\textbf{Lecturer.} Take $N\gg1$ bosons of mass $m$ in a harmonic trap with transverse frequency $\omega_\perp$ and axial frequency $\omega_z$. Freeze the transverse motion in its ground state, of width $a_\perp=\sqrt{\hbar/m\omega_\perp}$. A scattering length $a_s<0$, with $|a_s|\ll a_\perp$, then gives the contact coupling $g=2\hbar\omega_\perp a_s$. From $\hbar$, $m$ and $gN$ we form units of length, energy and time:
\begin{equation}
\xi=\frac{2\hbar^2}{m|g|N},\qquad \epsilon=\frac{\hbar^2}{2m\xi^2},\qquad \tau=\frac{\hbar}{\epsilon}.
\end{equation}
In these units $gN=-4$ and
\begin{equation}
H=\int dz\Big[\psi^\dagger h\psi-\frac2N\psi^\dagger\psi^\dagger\psi\psi\Big],\qquad h=-\partial_z^2+\frac{w^2z^2}{4}.
\end{equation}
Two parameters remain, $N$ and $w=\omega_z\tau$. Freezing requires $\epsilon/\hbar\omega_\perp=\kappa^2/2\ll1$, where $\kappa=N|a_s|/a_\perp$, and $\omega_z\ll\omega_\perp$.

\textbf{Student.} But at fixed $N$, $\langle\psi\rangle=0$. What is there to expand around?

\textbf{Lecturer.} The condensate mode $\phi$, taken real and normalised. Write $\psi=\phi a_0+\delta\psi$, with $\delta\psi$ orthogonal to $\phi$, and define
\begin{equation}
\Lambda=\frac{a_0^\dagger\,\delta\psi}{\sqrt N},\qquad Q=1-|\phi\rangle\langle\phi|.
\end{equation}
The operator $\Lambda$ conserves the atom number. Assume $\delta N=\int\delta\psi^\dagger\delta\psi\,dz\ll N$, so that $[\Lambda(z),\Lambda^\dagger(z')]=Q(z,z')$ to leading order. Substitute $a_0^\dagger a_0=N-\delta N$ and expand in $1/\sqrt N$ at fixed $w$. The order-$N$ energy is a constant. The next term, $\sqrt N\int\Lambda^\dagger(h-4\phi^2)\phi\,dz$ plus its adjoint, vanishes when the Gross--Pitaevskii equation holds:
\begin{equation}\label{gp}
H_{\rm GP}\phi=\mu\phi,\qquad H_{\rm GP}=h-4\phi^2.
\end{equation}
At order $N^0$, removing atoms from the condensate contributes $-\mu\,\delta N$, so up to a constant
\begin{equation}
H_2=\int dz\big[\Lambda^\dagger(h-8\phi^2-\mu)\Lambda-2\phi^2(\Lambda^{\dagger2}+\Lambda^2)\big].
\end{equation}
The commutator supplies the projectors in the Bogoliubov--de Gennes equation:
\begin{equation}
i\partial_t\begin{pmatrix}\Lambda\\ \Lambda^\dagger\end{pmatrix}
=\begin{pmatrix}A&B\\-B&-A\end{pmatrix}\begin{pmatrix}\Lambda\\ \Lambda^\dagger\end{pmatrix},
\qquad B=-4Q\phi^2Q,\quad A=H_{\rm GP}-\mu+B.
\end{equation}

\textbf{Student.} Symmetry-breaking theory has the same matrix without $Q$. Surely projecting shifts the frequencies?

\textbf{Lecturer.} For a mode $(u,v)e^{-i\omega t}$ put $f_\pm=u\pm v$. Without $Q$,
\begin{equation}
\omega f_+=L_-f_-,\quad \omega f_-=L_+f_+,\qquad L_-=H_{\rm GP}-\mu,\quad L_+=L_--8\phi^2.
\end{equation}
Projection replaces $L_+$ by $QL_+Q$. Since $L_-\phi=0$, any $\omega\ne0$ forces $f_+\perp\phi$, so $(f_+,Qf_-)$ solves the projected equations. Conversely, adding $\phi\langle\phi|L_+f_+\rangle/\omega$ to a projected $f_-$ restores an unprojected solution. The non-zero frequencies therefore coincide. The zero mode $(f_+,f_-)=(0,\phi)$, a phase rotation, is annihilated by $Q$.

\textbf{Student.} Then you have discarded phase diffusion.

\textbf{Lecturer.} It comes from a spread in $N$, which our state lacks. At $w=0$, equation \eqref{gp} has the bright soliton $\phi=\operatorname{sech}z/\sqrt2$, with $\mu=-1$, $\int z^2\phi^2dz=\pi^2/12$ and $\int\phi'^2dz=1/3$. The dimensional chemical potential $-\epsilon$ scales as $N^2$, so a coherent state with number spread $\sqrt N$ acquires the phase spread $2t/\sqrt N$.

\textbf{Student.} That ignores the trap. When does it matter?

\textbf{Lecturer.} For $w\ll1$ the first-order energy shift per atom is $\pi^2w^2/48$. The dimensional total shift scales as $N\xi^2\propto1/N$, so differentiating with respect to $N$ reverses the sign. For $w\gg1$, $\phi$ is the oscillator Gaussian, with $\int\phi^4dz=\sqrt{w/4\pi}$. Hence
\begin{equation}
\mu\simeq\begin{cases}-1-\pi^2w^2/48,&w\ll1,\\ w/2-2\sqrt{w/\pi},&w\gg1.\end{cases}
\end{equation}
The crossover lies at $w\sim1$, where the oscillator length $\sqrt{2/w}$ is comparable to the soliton width.

\textbf{Student.} You assumed $\delta N\ll N$ without checking it.

\textbf{Lecturer.} In the quasiparticle vacuum each mode, normalised to $\int(|u|^2-|v|^2)dz=1$, contributes $\int|Qv|^2dz$. At $w=0$, substitution verifies the unprojected, delta-normalised continuum modes
\begin{equation}
\begin{pmatrix}u_k\\v_k\end{pmatrix}=\frac{e^{ikz}}{\sqrt{2\pi}\,(1+k^2)}\begin{pmatrix}(k+i\tanh z)^2\\ \operatorname{sech}^2z\end{pmatrix},\qquad \omega=1+k^2.
\end{equation}
The gap gives way to kinetic energy at $|k|\sim1$. Subtracting $|\langle\phi|v_k\rangle|^2$ from $\int|v_k|^2dz$ gives the population per unit $k$:
\begin{equation}
n(k)=\frac{2}{3\pi(1+k^2)^2}-\frac{\pi}{16}\operatorname{sech}^2\frac{\pi k}{2}.
\end{equation}
Its limits are
\begin{equation}
n(k)\simeq\begin{cases}\frac{2}{3\pi}-\frac{\pi}{16}+\big(\frac{\pi^3}{64}-\frac{4}{3\pi}\big)k^2,&|k|\ll1,\\[4pt] \frac{2}{3\pi k^4}\big(1-\frac{2}{k^2}\big),&|k|\gg1.\end{cases}
\end{equation}
The continuum holds $\int n\,dk=1/3-1/4=1/12$ of an atom, independently of $N$.

Subtracting the overlap with $\phi$ matters most at long wavelengths, as you see by plotting $n(k)$ at $w=0$ beside its small-$k$ limit and the unprojected $\int|v_k|^2dz$. At $k\to0$ the projection leaves only the fraction 0.075 of the unprojected value, so $n(k)$ first rises and peaks a little below $k=1$. For $k\gg1$ the overlap is exponentially small, and the projected and unprojected populations merge into the same $k^{-4}$ tail.

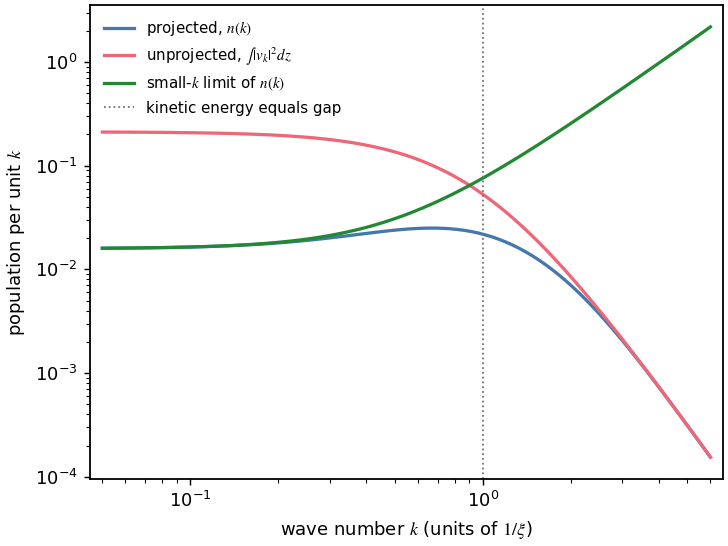

\textbf{Student.} So the limit $w\to0$ is harmless?

\textbf{Lecturer.} No: the translation mode $\phi'$ is odd and survives $Q$. Equation \eqref{gp} implies $L_+\phi'=-w^2z\phi/2$ and $L_-(z\phi)=-2\phi'$. Thus $f_+=-2\phi'/\sqrt w$, $f_-=\sqrt w\,z\phi$ is a normalised dipole mode with $\omega=w$. For small $w$ it contributes
\begin{equation}
\delta N_{\rm dip}=\frac14\int(f_+-f_-)^2dz=\frac1{3w}-\frac12+O(w).
\end{equation}
The ground-state expansion about a soliton therefore needs $1/(3N)\ll w\ll1$.

At $w=0$, start instead with all atoms in $\phi$. The centre of mass $Z$ moves freely with velocity $2P/N$, where the total momentum has $\langle P^2\rangle=N/3$, so
\begin{equation}
\langle Z^2\rangle=\frac1N\Big(\frac{\pi^2}{12}+\frac{4t^2}{3}\Big).
\end{equation}
Spreading turns ballistic at $t=\pi/4$ and reaches the soliton width at $t\simeq\sqrt{3N}/2$, scaling like the phase-diffusion time $\sqrt N/2$.

\textbf{Student.} Can lithium satisfy all these inequalities at once?

\textbf{Lecturer.} Take 1000 atoms of $^7$Li, of mass 7.016 amu. Assume a model with $a_s$ equal to −0.2 nm and transverse and axial frequencies $\omega/2\pi$ of 1000 Hz and 1 Hz. Then $\xi$ is 7.20 $\mu$m, $\tau$ is 11.5 ms, $\kappa^2/2$ is 0.0139 and $w$ is 0.0720, inside the window. The trap lowers $\mu$ by the fraction 0.0011, and the dipole mode holds 4.1 atoms. Without the axial trap, the centre of mass spreads over $\xi$ in 314 ms; a coherent state would dephase by one radian in 181 ms.

\textbf{Student.} Wouldn't more atoms improve a $1/\sqrt N$ expansion?

\textbf{Lecturer.} At fixed $w$, yes. At fixed $g$ and $\omega_z$, however, $w\propto N^{-2}$, so the leading excited fraction $1/(3wN)$ grows in proportion to $N$. In this model, $w\ll1$ requires $N$ well above about 270 atoms, where $w=1$, and transverse freezing requires $N$ well below about 6000 atoms, where $\kappa=1$.